\section*{Relaxation gettering: best hold temperature and fastest schedule}

\subsection*{1. Premises and notation}

Relaxation gettering is the precipitation of a supersaturated dissolved metal at sinks inside a wafer. Let $C(t)$ be the mean concentration of dissolved metal, with $C(0)=C_i$. A \emph{schedule} is a temperature history $T(t)$, and a \emph{hold} is a schedule at constant temperature. Of two schedules of equal duration, the better one leaves the smaller $C$.

The results are valid under the following premises.

\begin{enumerate}
\item The wafer has a uniform temperature and contains one dissolved metal species. No metal crosses the wafer surfaces, and there are no traps besides the sinks.
\item The sinks are fixed. They are spheres of radius $a$ and number density $N$, and neither quantity depends on time, temperature or the amount of metal collected. At $t=0$ the sinks hold no metal.
\item There is no barrier to nucleation or attachment. At the surface of a sink that absorbs or holds metal, the dissolved concentration equals the solubility $C_{\mathrm{eq}}(T)$. An empty sink emits nothing.
\item The sinks are dilute, $\tfrac{4}{3}\pi Na^3\ll1$. Each is treated as isolated, in a steady diffusion field that tends to $C$ at large distance and follows changes of $C$ and $T$ without delay.
\item With $\beta=1/kT$ and $k$ the Boltzmann constant, the diffusivity and the solubility are
\begin{equation}\label{eq:arrhenius}
D=D_\infty e^{-\beta E_m},\qquad C_{\mathrm{eq}}=C_\infty e^{-\beta H_s}.
\end{equation}
The migration energy $E_m$, the enthalpy of solution $H_s$ (measured from the precipitate) and both prefactors are positive constants, and $C_i<C_\infty$. The subscript $\infty$ marks the limit $T\to\infty$.
\item Any positive, piecewise continuous $T(t)$ is allowed, and jumps take no time. The treatment ends at $t=t_f$ with a quench that freezes $C$.
\end{enumerate}

Define two pure numbers,
\begin{equation}\label{eq:gammap}
\gamma=\frac{E_m}{H_s},\qquad p=\frac{E_m}{E_m+H_s}=\frac{\gamma}{1+\gamma}.
\end{equation}
They satisfy $0<p<1$ and $1-p=p/\gamma$. The notation $f\simeq g$ means that $f/g\to1$ in the stated limit.

\subsection*{2. Rate equation}

Let $n(r)$ be the dissolved concentration at distance $r$ from the centre of one sink. By premise 4 and Fick's law it obeys the steady, spherically symmetric diffusion equation
\begin{equation}
\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dn}{dr}\right)=0 .
\end{equation}
Two integrations give a constant plus a multiple of $1/r$. The conditions $n(a)=C_{\mathrm{eq}}$ and $n\to C$ for $r\to\infty$ fix both constants:
\begin{equation}
n(r)=C-(C-C_{\mathrm{eq}})\,\frac{a}{r}.
\end{equation}
The number of atoms that flow inward per unit time through a sphere of radius $r$ is
\begin{equation}
J=4\pi r^2D\,\frac{dn}{dr}=4\pi aD\,(C-C_{\mathrm{eq}}).
\end{equation}
By premise 1 the solution loses what the $N$ sinks per unit volume gain, so $dC/dt=-NJ$:
\begin{equation}\label{eq:rate}
\frac{dC}{dt}=-G,\qquad G=\frac{C-C_{\mathrm{eq}}(T)}{\tau(T)} .
\end{equation}
Here $G$ is the precipitation rate, and the relaxation time is
\begin{equation}\label{eq:tau}
\tau=\frac{1}{4\pi NaD}=\tau_\infty e^{\beta E_m},\qquad \tau_\infty=\frac{1}{4\pi NaD_\infty}.
\end{equation}
If the sinks are empty and $C_{\mathrm{eq}}>C$, premise 3 sets $G=0$ instead. The sinks cannot return more metal than they have collected, so $C\le C_i$. Also $G\le C/\tau_\infty$, so $C\ge C_ie^{-t/\tau_\infty}$. Hence $0<C\le C_i$ on every schedule.

The initial solution is saturated at the temperature $T_s$ for which $C_{\mathrm{eq}}=C_i$. From \eqref{eq:arrhenius} and \eqref{eq:tau},
\begin{equation}\label{eq:Ts}
kT_s=\frac{H_s}{\ln(C_\infty/C_i)},\qquad \tau_s\equiv\tau(T_s)=\tau_\infty\left(\frac{C_\infty}{C_i}\right)^{\gamma}.
\end{equation}
Since $e^{-\beta E_m}=(e^{-\beta H_s})^\gamma$, the temperature can be eliminated between the two Arrhenius laws:
\begin{equation}\label{eq:link}
\frac{1}{\tau}=\frac{1}{\tau_s}\left(\frac{C_{\mathrm{eq}}}{C_i}\right)^{\gamma}.
\end{equation}
Cooling therefore raises the driving difference $C-C_{\mathrm{eq}}$ and lowers the rate constant $1/\tau$.

\subsection*{3. Temperature of fastest precipitation at given $C$}

From \eqref{eq:arrhenius} and \eqref{eq:tau}, $d\tau^{-1}/d\beta=-E_m/\tau$ and $dC_{\mathrm{eq}}/d\beta=-H_sC_{\mathrm{eq}}$. Differentiate $G$ at fixed $C$:
\begin{equation}
\frac{\partial G}{\partial\beta}=\frac{-E_m(C-C_{\mathrm{eq}})+H_sC_{\mathrm{eq}}}{\tau}
=\frac{(E_m+H_s)\,C_{\mathrm{eq}}-E_mC}{\tau}.
\end{equation}
The last numerator is positive at $\beta=0$, because $C_\infty>C$. It falls strictly with $\beta$ and tends to $-E_mC<0$. It therefore has a single zero, and this zero is the global maximum of $G$. The temperature $T_*(C)$ of fastest precipitation satisfies
\begin{equation}\label{eq:star}
C_{\mathrm{eq}}(T_*)=pC=\frac{E_m}{E_m+H_s}\,C,\qquad kT_*(C)=\frac{H_s}{\ln\left[C_\infty/(pC)\right]} .
\end{equation}
The best supersaturation ratio is thus $C/C_{\mathrm{eq}}=1+H_s/E_m$, whatever the value of $C$. The temperature $T_*$ rises with $C$ and does not depend on $N$, $a$ or $D_\infty$.

Insert $C_{\mathrm{eq}}=pC$ into \eqref{eq:rate}, and use \eqref{eq:link} and $1-p=p/\gamma$:
\begin{equation}\label{eq:Gmax}
G_{\max}(C)=\frac{(1-p)\,C}{\tau_s}\left(\frac{pC}{C_i}\right)^{\gamma}
=\frac{C}{\gamma t_0}\left(\frac{C}{C_i}\right)^{\gamma},\qquad t_0\equiv\frac{\tau_s}{p^{1+\gamma}} .
\end{equation}

To measure the rate at any other temperature, put $\beta_*=1/kT_*$ and
\begin{equation}
y=\frac{C_{\mathrm{eq}}}{pC}=e^{-H_s(\beta-\beta_*)} .
\end{equation}
Relative to their values at $T_*$, the rate constant is multiplied by $y^\gamma$ and the driving difference by $(1-py)/(1-p)$. Define the efficiency $\eta=G/G_{\max}$. Wherever \eqref{eq:rate} applies,
\begin{equation}\label{eq:eta}
\eta=y^\gamma\,\frac{1-py}{1-p}=(1+\gamma)\,y^\gamma-\gamma\,y^{1+\gamma}.
\end{equation}
For empty sinks in an undersaturated solution, $\eta=0$. In both cases $\eta\le1$, with equality if and only if $T=T_*(C)$. Expanding the two powers of $y$ about $\beta_*$, the linear terms cancel and
\begin{equation}
\eta=1-\tfrac12E_m(E_m+H_s)(\beta-\beta_*)^2+O\!\left((\beta-\beta_*)^3\right).
\end{equation}
A small temperature error thus costs rate in second order.

\subsection*{4. The fastest schedule}

\paragraph{A bound for all schedules.}
Let $W=(C_i/C)^\gamma$, which is finite because $C>0$ and which grows as $C$ falls. In terms of $W$, \eqref{eq:Gmax} reads $G_{\max}=C/(\gamma t_0W)$. The chain rule then gives, on any schedule,
\begin{equation}
\frac{dW}{dt}=-\frac{\gamma W}{C}\frac{dC}{dt}=\frac{\gamma W}{C}\,\eta\,G_{\max}=\frac{\eta}{t_0}.
\end{equation}
Integrate from $W(0)=1$ and solve for $C$:
\begin{equation}\label{eq:general}
C(t)=C_i\left[1+\frac{1}{t_0}\int_0^t\eta\,dt'\right]^{-1/\gamma}.
\end{equation}
Since $\eta\le1$, the integral is at most $t$. Every schedule, including one with jumps or reheating, therefore obeys $C(t)\ge C_{\mathrm{opt}}(t)$, where
\begin{equation}\label{eq:Copt}
C_{\mathrm{opt}}(t)=C_i\left(1+\frac{t}{t_0}\right)^{-H_s/E_m}.
\end{equation}
Equality requires $\eta=1$ at all earlier times, apart from isolated instants. The best schedule is therefore the one that follows $T_*(C)$ as $C$ falls. On it, by \eqref{eq:Gmax},
\begin{equation}
\frac{dC}{dt}=-\frac{C_i}{\gamma t_0}\left(\frac{C}{C_i}\right)^{1+E_m/H_s}.
\end{equation}
This schedule does not contain $t_f$, so it is the best one for every duration at once. Inverting \eqref{eq:Copt} gives the shortest time in which any schedule reaches a target $C<C_i$:
\begin{equation}\label{eq:tmin}
t_{\min}(C)=t_0\left[\left(\frac{C_i}{C}\right)^{\gamma}-1\right].
\end{equation}

\paragraph{Temperature against time.}
The schedule starts at $T_0=T_*(C_i)$, which lies below $T_s$ because $p<1$. By \eqref{eq:star}, $1/kT_*(C)=1/kT_0+H_s^{-1}\ln(C_i/C)$. Insert \eqref{eq:Copt}:
\begin{equation}\label{eq:Topt}
\frac{1}{kT_{\mathrm{opt}}(t)}=\frac{1}{kT_0}+\frac{1}{E_m}\ln\left(1+\frac{t}{t_0}\right).
\end{equation}
Differentiation gives the cooling rate,
\begin{equation}\label{eq:cool}
-\frac{dT_{\mathrm{opt}}}{dt}=\frac{kT_{\mathrm{opt}}^2}{E_m\,(t+t_0)} .
\end{equation}
The numerator falls with time and the denominator grows, so the cooling is fastest at the start.

By \eqref{eq:link}, $\tau(T_0)=\tau_sp^{-\gamma}=pt_0$. By \eqref{eq:tau} and \eqref{eq:Topt}, $\tau$ then grows by the factor $1+t/t_0$:
\begin{equation}
\tau\left(T_{\mathrm{opt}}(t)\right)=p\,(t+t_0).
\end{equation}
The fastest schedule thus cools the wafer so that the relaxation time rises linearly, with slope $E_m/(E_m+H_s)$.

\paragraph{Long times.}
For $t/t_0\to\infty$, \eqref{eq:Copt} gives $C_{\mathrm{opt}}\simeq C_i(t_0/t)^{1/\gamma}$. By \eqref{eq:Ts} and \eqref{eq:Gmax}, $t_0$ is proportional to $C_i^{-\gamma}$, so $C_i$ cancels:
\begin{equation}\label{eq:long}
C_{\mathrm{opt}}\simeq C_\infty\left(\frac{\tau_\infty}{p^{1+\gamma}\,t}\right)^{H_s/E_m}\propto\,(Na\,t)^{-H_s/E_m}.
\end{equation}
In this limit the residue is independent of the initial contamination, and doubling $Na$ has the same effect as doubling the time.

A schedule that keeps $y$ at any other constant value in $0<y<1/p$ has a constant efficiency $0<\eta<1$. By \eqref{eq:general} it follows \eqref{eq:Copt} with $t_0$ replaced by $t_0/\eta$. The exponent $H_s/E_m$ therefore results from keeping the supersaturation ratio constant, and the choice $y=1$ minimises the prefactor.

\subsection*{5. The best isothermal temperature}

\paragraph{Residue after a hold.}
At $T\ge T_s$ nothing precipitates, so take $T<T_s$. With $\tau$ and $C_{\mathrm{eq}}$ constant, \eqref{eq:rate} says that $C-C_{\mathrm{eq}}$ decays exponentially:
\begin{equation}\label{eq:hold}
C(t)=C_{\mathrm{eq}}+(C_i-C_{\mathrm{eq}})\,e^{-t/\tau}.
\end{equation}
Introduce the scaled variables
\begin{equation}\label{eq:scaled}
s=\frac{C_{\mathrm{eq}}}{C_i},\qquad c=\frac{C(t_f)}{C_i},\qquad \theta=\frac{t_f}{\tau_s},\qquad x=\frac{t_f}{\tau}=\theta s^\gamma ,
\end{equation}
where the last equality is \eqref{eq:link}. The variable $s$ rises from 0 to 1 as $T$ rises from 0 to $T_s$, so it can stand for the hold temperature. The residue is
\begin{equation}\label{eq:c}
c=s+(1-s)\,e^{-x}.
\end{equation}
At fixed $\theta$ it tends to 1 at both ends of the range: for $s\to0$ because $x\to0$, and for $s\to1$ because the supersaturation vanishes.

\paragraph{Minimum.}
At fixed $\theta$, $s\,dx/ds=\gamma x$. Hence
\begin{equation}
s\frac{dc}{ds}=s\,(1-e^{-x})-\gamma x\,(1-s)\,e^{-x}
=(1-s)\,x\,e^{-x}\left[\frac{s}{1-s}\,\frac{e^x-1}{x}-\gamma\right].
\end{equation}
The factor before the bracket is positive. The function $(e^x-1)/x=\sum_{j\ge0}x^j/(j+1)!$ increases with $x$, and both $x$ and $s/(1-s)$ increase with $s$. The bracket therefore rises strictly, from $-\gamma$ at $s\to0$ to $+\infty$ at $s\to1$. Its single zero is the global minimum of $c$.

Mark the best hold by the subscript $h$, and from here on let $x$ denote its value of $t_f/\tau$. Setting the bracket to zero and solving for $s$ gives
\begin{equation}\label{eq:sh}
s_h=\frac{\gamma x}{\gamma x+e^x-1}.
\end{equation}
Then $1-s_h=(e^x-1)/(\gamma x+e^x-1)$, and \eqref{eq:c} becomes
\begin{equation}\label{eq:ch}
c_h=\frac{C_h}{C_i}=\frac{\gamma x+1-e^{-x}}{\gamma x+e^x-1}.
\end{equation}
The duration fixes $x$ through $\theta=xs_h^{-\gamma}$, that is,
\begin{equation}\label{eq:theta}
\frac{t_f}{\tau_s}=x\left(1+\frac{e^x-1}{\gamma x}\right)^{\gamma}.
\end{equation}
The right side increases strictly from 0 to $\infty$, so each $t_f$ gives one root $x$. With this root, $C_{\mathrm{eq}}=s_hC_i$ yields the best hold temperature:
\begin{equation}\label{eq:Th}
\frac{1}{kT_h}=\frac{1}{kT_s}+\frac{1}{H_s}\ln\left(1+\frac{e^x-1}{\gamma x}\right).
\end{equation}
A longer hold or a larger $Na$ raises $\theta$ and $x$, and so lowers $T_h$. At each fixed $T<T_s$ the residue falls strictly with $t_f$, so its minimum $c_h$ does too. The hold at $T_h$ is therefore also the shortest hold that reaches $C_h$.

\paragraph{Position of $T_h$.}
For $x>0$ one has $(e^x-1)/x>1$ and $(1-e^{-x})/x<1$. From \eqref{eq:sh} and \eqref{eq:ch},
\begin{equation}\label{eq:ineq}
s_h=\frac{\gamma}{\gamma+(e^x-1)/x}<p,\qquad \frac{s_h}{c_h}=\frac{\gamma}{\gamma+(1-e^{-x})/x}>p .
\end{equation}
Thus $pC_h<C_{\mathrm{eq}}(T_h)<pC_i$. Since $T_*$ rises with $C$ and $C_h>C_{\mathrm{opt}}(t_f)$,
\begin{equation}\label{eq:order}
T_{\mathrm{opt}}(t_f)<T_*(C_h)<T_h<T_0<T_s .
\end{equation}
The best hold is colder than the instantaneous optimum at its start and hotter at its end. It passes through $\eta=1$ once, since $C$ falls monotonically.

\paragraph{Short holds.}
For $x\to0$, expansion of \eqref{eq:sh} and \eqref{eq:ch} gives
\begin{equation}
s_h=p\left[1-\tfrac12(1-p)\,x\right]+O(x^2),\qquad c_h=1-(1-p)\,x+O(x^2).
\end{equation}
To first order in $x$, therefore, $C_{\mathrm{eq}}(T_h)=p\,(C_i+C_h)/2$. This is condition \eqref{eq:star} applied to the mean of the initial and final concentrations, and $T_h\to T_0$ as $t_f\to0$.

\paragraph{Long holds.}
For $\theta\to\infty$, \eqref{eq:theta} requires $x\to\infty$. Then \eqref{eq:ineq} gives $c_h\simeq s_h$, and \eqref{eq:sh} gives $s_h\simeq\gamma xe^{-x}$. The logarithm of \eqref{eq:theta} becomes
\begin{equation}
\ln\theta=\ln x+\gamma\left[x-\ln(\gamma x)\right]+o(1),
\end{equation}
so $x\simeq(\ln\theta)/\gamma$. By \eqref{eq:scaled}, $s_h=(x/\theta)^{1/\gamma}$, and hence
\begin{equation}\label{eq:longhold}
C_h\simeq C_i\left(\frac{\ln\theta}{\gamma\,\theta}\right)^{H_s/E_m}.
\end{equation}
The best hold has the same power of time as \eqref{eq:long}, multiplied by a growing logarithmic factor. Each value of $t_f$ in \eqref{eq:longhold} refers to its own hold temperature $T_h$.

\subsection*{6. Time saved by cooling}

Compare the duration $t_f$ of the best hold with the time $t_{\min}(C_h)$ that the fastest schedule needs for the same residue. From \eqref{eq:Gmax} and \eqref{eq:scaled}, $t_f=t_0\,p^{1+\gamma}xs_h^{-\gamma}$. Divide by \eqref{eq:tmin}:
\begin{equation}\label{eq:ratio}
\frac{t_f}{t_{\min}(C_h)}=p^{1+\gamma}\,\frac{x\,(c_h/s_h)^\gamma}{1-c_h^\gamma}.
\end{equation}
By \eqref{eq:general} and \eqref{eq:tmin}, $t_{\min}(C_h)$ equals the integral of $\eta$ over the hold. The ratio \eqref{eq:ratio} is thus the reciprocal of the mean efficiency of the hold, and it exceeds 1.

For $x\to0$, $c_h/s_h\to1/p$ and $1-c_h^\gamma\simeq\gamma(1-p)x=px$, so the ratio tends to 1. For $x\to\infty$, $c_h/s_h\to1$, $c_h\to0$ and $\ln(1/c_h)\simeq x$, so
\begin{equation}
\frac{t_f}{t_{\min}(C_h)}\simeq p^{1+\gamma}\ln\frac{C_i}{C_h}.
\end{equation}
The advantage of cooling over holding grows without bound, as the logarithm of the required reduction.

\subsection*{7. Numerical illustration: iron after a high-temperature step}

A silicon wafer leaves a process step at $900\,^\circ\mathrm{C}$ with $C_i=10^{12}\ \mathrm{cm^{-3}}$ of dissolved iron. The time allowed for gettering is $t_f=1800\ \mathrm{s}$. The iron and the sinks are represented by a model with these assumed round parameters:
\begin{itemize}
\item diffusion: $D_\infty=10^{-3}\ \mathrm{cm^2/s}$ and $E_m=0.7\ \mathrm{eV}$;
\item solubility: $C_\infty=5 \times 10^{25}\ \mathrm{cm^{-3}}$ and $H_s=2.8\ \mathrm{eV}$;
\item sinks: $N=10^{9}\ \mathrm{cm^{-3}}$ and $a=50\ \mathrm{nm}$.
\end{itemize}
All results below are those of this model.

\paragraph{Scales.}
The parameters give $\gamma=0.25$, $p=0.20$ and the decay exponent $H_s/E_m=4.0$. The sinks fill a volume fraction $5.2 \times 10^{-7}$, as premise 4 requires. At the process temperature the solubility is $4.7 \times 10^{13}\ \mathrm{cm^{-3}}$. This exceeds $C_i$, consistent with the empty sinks of premise 2. By \eqref{eq:Ts} the solution saturates at $757\,^\circ\mathrm{C}$, where $\tau_s=42.3\ \mathrm{s}$.

\paragraph{Fastest schedule.}
By \eqref{eq:star} the wafer is first brought to $T_0$, which is $707\,^\circ\mathrm{C}$. There $\tau=63.3\ \mathrm{s}$, and the time scale of the schedule is $t_0=316\ \mathrm{s}$. Following \eqref{eq:Topt}, the wafer reaches $524\,^\circ\mathrm{C}$ at $t_f$. The cooling rate \eqref{eq:cool} falls from $0.37\ \mathrm{K/s}$ to $0.037\ \mathrm{K/s}$ over this time. The residue \eqref{eq:Copt} is $5.0 \times 10^{8}\ \mathrm{cm^{-3}}$.

\paragraph{Best hold.}
With $\theta=42.5$, the root of \eqref{eq:theta} is $x=7.55$. By \eqref{eq:Th} the best hold temperature is $572\,^\circ\mathrm{C}$, between the end points of the fastest schedule, as \eqref{eq:order} requires. The solubility there is $9.9 \times 10^{8}\ \mathrm{cm^{-3}}$, and the residue \eqref{eq:ch} is $C_h=1.5 \times 10^{9}\ \mathrm{cm^{-3}}$. By \eqref{eq:eta} the efficiency of this hold starts at $0.33$; its mean over the hold is $0.71$.

The table follows both treatments in time, using \eqref{eq:Topt}, \eqref{eq:Copt} and \eqref{eq:hold}.

\begin{center}
\begin{tabular}{rccc}
\hline
$t$ (s) & $T_{\mathrm{opt}}$ ($^\circ$C) & $C_{\mathrm{opt}}$ ($\mathrm{cm^{-3}}$) & $C$ in the hold at $T_h$ ($\mathrm{cm^{-3}}$)\\
\hline
$0$ & $707$ & $1.0 \times 10^{12}$ & $1.0 \times 10^{12}$\\
$120$ & $670$ & $2.8 \times 10^{11}$ & $6.0 \times 10^{11}$\\
$300$ & $634$ & $6.9 \times 10^{10}$ & $2.8 \times 10^{11}$\\
$900$ & $570$ & $4.6 \times 10^{9}$ & $2.4 \times 10^{10}$\\
$1800$ & $524$ & $5.0 \times 10^{8}$ & $1.5 \times 10^{9}$\\
\hline
\end{tabular}
\end{center}

\paragraph{Comparison.}
A hold at $T_0$ has the largest initial rate, but it cannot go below its solubility $pC_i$; at $t_f$ it leaves $2.0 \times 10^{11}\ \mathrm{cm^{-3}}$. The best hold leaves less than this by a factor of $132$, and the fastest schedule gains a further factor of $3.0$. By \eqref{eq:tmin} the fastest schedule reaches the residue of the best hold after $1287\ \mathrm{s}$, so the best hold takes $1.40$ times as long for the same result.

The plot below shows $C(t)$ in this model for the fastest schedule \eqref{eq:Copt} and for the holds \eqref{eq:hold} at $T_0$ ($707\,^\circ\mathrm{C}$) and $T_h$ ($572\,^\circ\mathrm{C}$), all starting from $C_i=10^{12}\ \mathrm{cm^{-3}}$. The hold at $T_0$ follows the fastest schedule at first and then levels off at $pC_i$, whereas the colder hold at $T_h$ starts more slowly but falls much further. The fastest schedule lies below both at every $t>0$ and crosses the level $C_h$ at $t_{\min}(C_h)$, a level that the best hold reaches only at $t_f=1800\ \mathrm{s}$.

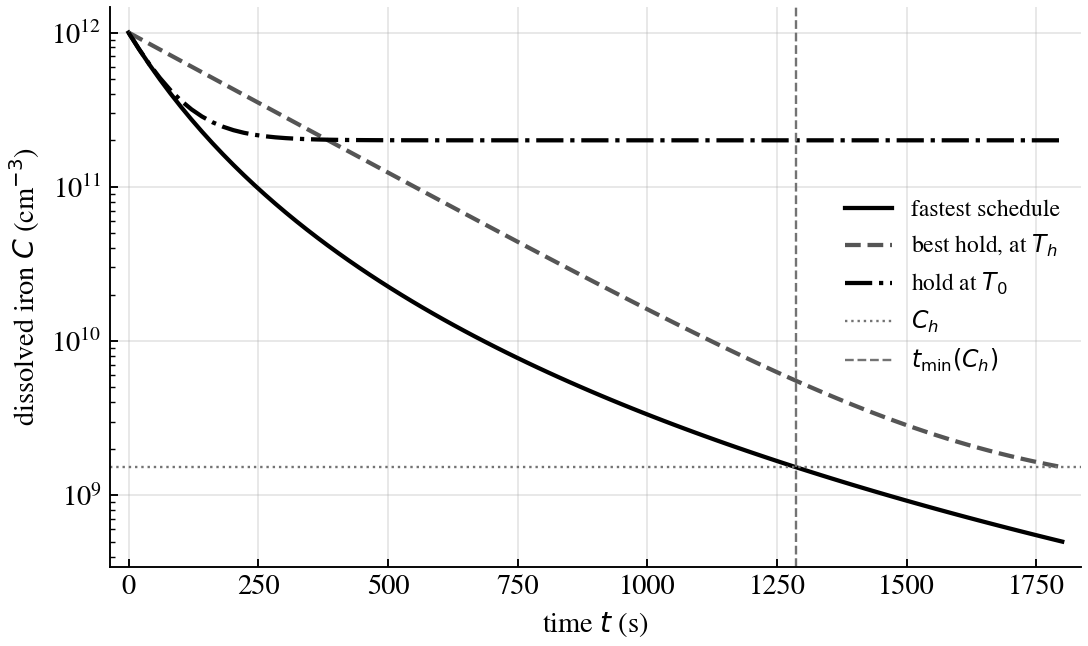

